# How steep is a deep gallium junction?

Dear colleague,

The net doping gradient of your deep gallium junction follows from three quantities: junction depth, background and surface concentration. At a given depth and background, the surface concentration enters through its logarithm. Below I derive this, then vary each parameter in turn, because the answer depends on what you hold fixed.

## Premises and result

Let $x$ run from the surface into the silicon. I take a thin predeposited dose $Q$ per area, no loss through the surface, a diffusivity $D$ independent of concentration and position, and silicon deep enough to count as a half-space. Each gallium atom counts as one acceptor, and the donor background $N_B$ is uniform. After a drive-in of time $t$ the net doping, positive for p-type, is

$$N(x)=N_s\,e^{-x^2/4Dt}-N_B,\qquad N_s=\frac{Q}{\sqrt{\pi Dt}} .$$

For $N_s>N_B$ the junction condition $N(x_j)=0$ gives

$$x_j^2=4Dt\,L,\qquad L\equiv\ln\frac{N_s}{N_B}.$$

Differentiating the profile and using $N_s e^{-x_j^2/4Dt}=N_B$, the magnitude $a=|dN/dx|$ at $x_j$ is

$$\boxed{a=\frac{N_Bx_j}{2Dt}=\frac{2N_BL}{x_j}}$$

The derivative itself is $-a$, since the acceptors thin out with depth.

## What dimensions alone tell us

The diffusion equation is linear, so multiplying all concentrations by one factor multiplies $a$ by the same factor. Amount of dopant therefore counts as a dimension separate from length. The four quantities $a$, $N_B$, $N_s$, $x_j$ then form two dimensionless groups:

$$\frac{a\,x_j}{N_B}=f\!\left(\frac{N_s}{N_B}\right).$$

The product $Dt$ adds no further freedom, because the junction condition fixes it. Dimensional analysis thus gives $a\propto 1/x_j$ at fixed concentrations, with no correction at any depth. The Gaussian supplies $f(r)=2\ln r$.

## Numbers for your junction

With $x_j$ = 50 µm, $N_B$ = 10¹⁴ cm⁻³ and an assumed surface concentration $N_s$ = 10¹⁸ cm⁻³, I find:

- $L$ = 9.21
- $Dt$ = 67.9 µm²
- $Q$ = 1.46 × 10¹⁵ cm⁻²
- $a$ = 3.68 × 10¹⁷ cm⁻⁴

The next table holds depth and background fixed and adjusts $Dt$ to each assumed surface concentration.

| $N_s$ (cm⁻³) | $L$ | $Dt$ (µm²) | $a$ (cm⁻⁴) |
|---|---|---|---|
| 10¹⁶ | 4.61 | 136 | 1.84 × 10¹⁷ |
| 10¹⁷ | 6.91 | 90.5 | 2.76 × 10¹⁷ |
| 10¹⁸ | 9.21 | 67.9 | 3.68 × 10¹⁷ |
| 10¹⁹ | 11.5 | 54.3 | 4.61 × 10¹⁷ |

Each decade in $N_s$ adds the same amount, $2N_B\ln 10/x_j$ = 9.21 × 10¹⁶ cm⁻⁴.

## Varying the surface concentration

**Depth and background fixed.** Multiplying $N_s$ by $\lambda$ multiplies the gradient by $1+\ln\lambda/L$. The local exponent is

$$\frac{\partial\ln a}{\partial\ln N_s}=\frac1L ,$$

which is 0.109 for your junction. In the opposite regime, write $N_s=N_B(1+s)$ with $s\ll1$. Expanding the logarithm,

$$a=\frac{2N_B}{x_j}\left(s-\frac{s^2}{2}+\dots\right),$$

so the gradient is linear in the excess $N_s-N_B$. I place the crossover where the local exponent passes 1, at $L=1$ or $N_s=eN_B$.

**$Dt$ and background fixed.** Now the junction moves, and $a=N_B\sqrt{L/Dt}$. The exponent halves to $1/(2L)$. Close to threshold, $a=N_B\sqrt{s/Dt}\,(1-s/4+\dots)$.

## Varying the background

**Depth and surface concentration fixed.** The exponent is $\partial\ln a/\partial\ln N_B=1-1/L$. For a light background the gradient is thus nearly proportional to $N_B$, with the correction $-1/L$ in the exponent. For a heavy one, set $N_B=N_s(1-\varepsilon)$ with $\varepsilon\ll1$:

$$a=\frac{2N_s}{x_j}\left(\varepsilon-\frac{\varepsilon^2}{2}+\dots\right).$$

Between the two regimes lies a maximum at $L=1$, where $N_B=N_s/e$ and $a=2N_s/(e\,x_j)$.

**$Dt$ and surface concentration fixed.** The exponent becomes $1-1/(2L)$, and the maximum shifts to $L=1/2$. There $x_j=\sqrt{2Dt}$, the inflection point of the Gaussian. Near the heavy-background end, $a=N_s\sqrt{\varepsilon/Dt}\,(1-3\varepsilon/4+\dots)$.

The background $N_B$ is varied in the plot at $N_s$ = 10¹⁸ cm⁻³, with either $x_j$ = 50 µm or $Dt$ = 67.9 µm² held fixed. From your junction, where the two curves meet at the left edge, the gradient climbs almost in proportion to $N_B$, then turns over at $L=1$ for fixed depth and at $L=1/2$ for fixed $Dt$. Beyond its maximum each curve drops as the background approaches the surface concentration.

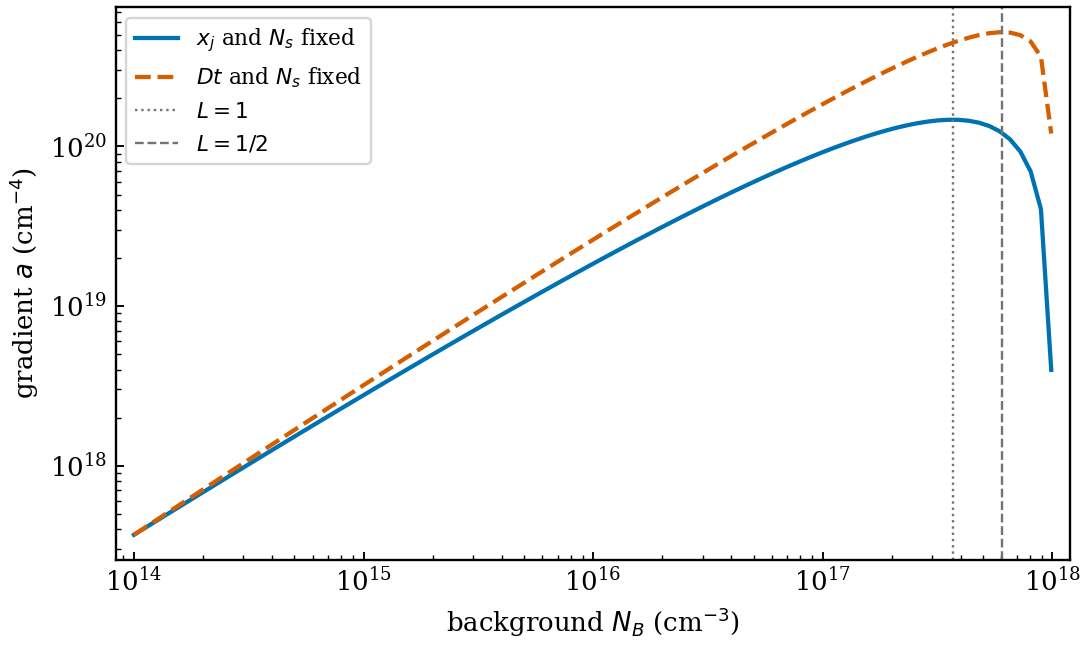

## Varying the drive-in

**Depth and background fixed.** Here $a\propto1/(Dt)$ exactly, but the required surface concentration is $N_s=N_B\,e^{x_j^2/4Dt}$. Halving $Dt$ doubles the gradient and squares $N_s/N_B$. The crossover $L=1$ sits at $Dt=x_j^2/4$, which is 625 µm² for your depth. For much larger $Dt$ the required excess is $s=L+L^2/2+\dots$, with $L=x_j^2/4Dt$.

**Dose and background fixed.** This is the drive-in of one predeposited wafer. Define

$$\tau_0=\frac{Q^2}{\pi N_B^2},\qquad \theta=\frac{Dt}{\tau_0}=e^{-2L}.$$

Then

$$x_j^2=2\tau_0\,\theta\ln\frac1\theta,\qquad a=\frac{N_B}{\sqrt{\tau_0}}\sqrt{\frac{\ln(1/\theta)}{2\theta}} .$$

For $\theta\ll1$ the exponent of $a$ in time is $-\tfrac12-1/(4L)$: an inverse square root with a logarithmic correction. As $\theta=1-\delta$ approaches 1, the surface concentration falls to the background and the junction disappears:

$$a=N_B\sqrt{\frac{\delta}{2\tau_0}}\left(1+\frac{3\delta}{4}+\dots\right).$$

The junction is deepest at $\theta=1/e$, again $L=1/2$, where

$$x_{\max}=\frac{Q}{N_B}\sqrt{\frac{2}{\pi e}} .$$

For your dose the half-space model puts this at 7.07 cm. With $\theta$ = 1.00 × 10⁻⁸, your junction lies on the short-time branch, where it still moves inwards.

## Three answers to “what if I go deeper?”

The change of gradient with depth has no single exponent:

| Held fixed, besides $N_B$ | $a$ varies as |
|---|---|
| $Dt$ (depth raised through $N_s$) | $x_j^{\,1}$ |
| $N_s$ (depth raised through $Dt$) | $x_j^{-1}$ |
| $Q$ (depth raised through $Dt$) | local exponent $-(2L+1)/(2L-1)$ |

The last entry is the ratio of the time exponents of $a$ and $x_j$, namely $-\tfrac12-1/(4L)$ and $\tfrac12-1/(4L)$. For large $L$ it tends to $-1-1/L$. For your junction it is −1.11: a fixed dose makes the gradient fall faster with depth than a fixed surface concentration does.

## How far the gradient describes the profile

Set $x=x_j+u$ and measure $u$ in units of $\ell=N_B/a=x_j/(2L)$, so that $v=u/\ell$. The profile becomes

$$\frac{N}{N_B}=e^{-v-v^2/4L}-1=-v\left[1-\frac v2\left(1-\frac1{2L}\right)+\dots\right].$$

The straight line reaches $-N_B$, the full donor doping, at $v=1$; this marks the crossover from graded to uniform doping on the n-side. Your junction has $\ell$ = 2.71 µm. At that distance beyond the junction the actual net donor density is 0.642 $N_B$.

Let $L>1/2$, as in your junction. To leading order, the line is then off by 10 % of its own value at a distance

$$|u|=\frac{2\eta\,\ell}{1-1/(2L)},\qquad \eta=\text{the tolerated fraction},$$

which is 0.574 µm here. To this order, the line overstates the net doping on the n-side and understates it on the p-side. To the same order, the slope read between two points $v_1$ and $v_2$ is off by the fraction $\tfrac12|v_1+v_2|\,(1-1/(2L))$. For points within this distance of the junction that is at most $2\eta$.